# Choosing a beam energy for a platinum film

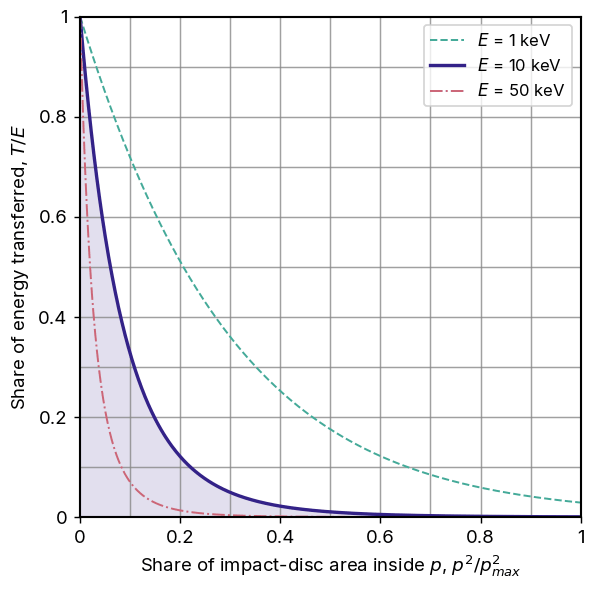

**The need.** A polycrystalline Pt film is to be bombarded with Pt ions so that dense collision cascades start right at its surface. An ion entering the film must hand at least 3 keV per nanometre of path to Pt atoms, averaged over many ions. The source offers 1, 10 and 50 keV. Take the lowest energy that meets the need, because faster ions carry the damage deeper.

The curves come from a binary-collision model with the ZBL universal potential, in which the target is a random arrangement of atoms at rest. An ion of energy $E$ makes one collision per flight of length $L = 0.247$ nm and gives the struck atom an energy $T$. Its impact parameter $p$ falls anywhere on a disc of radius $p_{max}$, with equal areas equally likely.

## Turn the need into squares

Equal steps along the horizontal axis are therefore equally probable, and the area under a curve is the mean of $T/E$ over all collisions. Each small grid square has an area of 0.01. If a curve has $n$ squares beneath it, the mean energy transferred per unit path is

$$S = \frac{0.01\,n\,E}{L}.$$

Setting $S = 3$ keV/nm gives the number of squares each setting must supply:

| $E$ (keV) | Squares needed |
|---|---|
| 1 | 74 |
| 10 | 7.4 |
| 50 | 1.5 |

**1 keV.** No counting is required. The dashed curve sags below the straight line joining its two ends, and even that line would have only a little over half of the 100 squares beneath it. This setting fails, although its ions give away the largest share of their energy.

**10 keV.** Count the shaded squares column by column. In the first column, follow the bend of the curve: a straight line between its end points would give too much. You should find that this column alone falls short of 7.4 and that the second carries the sum past it. With the thin remainder on the right, the total comes to between nine and ten. Taking 9.5,

$$S \approx \frac{0.095 \times 10\ \text{keV}}{0.247\ \text{nm}} \approx 3.8\ \text{keV/nm}.$$

**50 keV.** The dash-dotted curve encloses far less area than the solid one, but it needs only 1.5 squares and has more than that in its first column. It qualifies too, at the price of greater depth.

**Choice: 10 keV, with a margin of just over a quarter.** A cautious count of nine squares still gives 3.6 keV/nm, about 20% above the need. This margin covers the reading of the graph, not errors in the potential or grains that happen to channel the beam. It also applies to the entrance energy: as the ion slows, $S$ has to be found again from the curve for its new energy.

## What a single ion does

The need was stated as an average, and the solid curve shows how much depends on that word. Since $T/E$ falls steadily from left to right, its height at the middle of the horizontal axis is the median transfer: half of all collisions give less. Read it there and multiply by 10 keV. The result is only about a tenth of the mean you have just obtained from the area.

The required average corresponds to $3 \times 0.247 = 0.74$ keV per flight, or $T/E = 0.074$. Find where the solid curve comes down to that height. The position on the horizontal axis is the probability that a single first collision reaches the required value, and it is about one in four. The other three ions in four fall short on their first flight, while the few near-central hits lift the average above the specification.

The 10 keV setting is therefore sound for a dose of many ions. It would not suit an experiment in which every ion had to transfer at least 0.74 keV in its very first collision. The test would then be the position of this crossing, which would have to lie at the right-hand edge of the figure, instead of the area under the curve.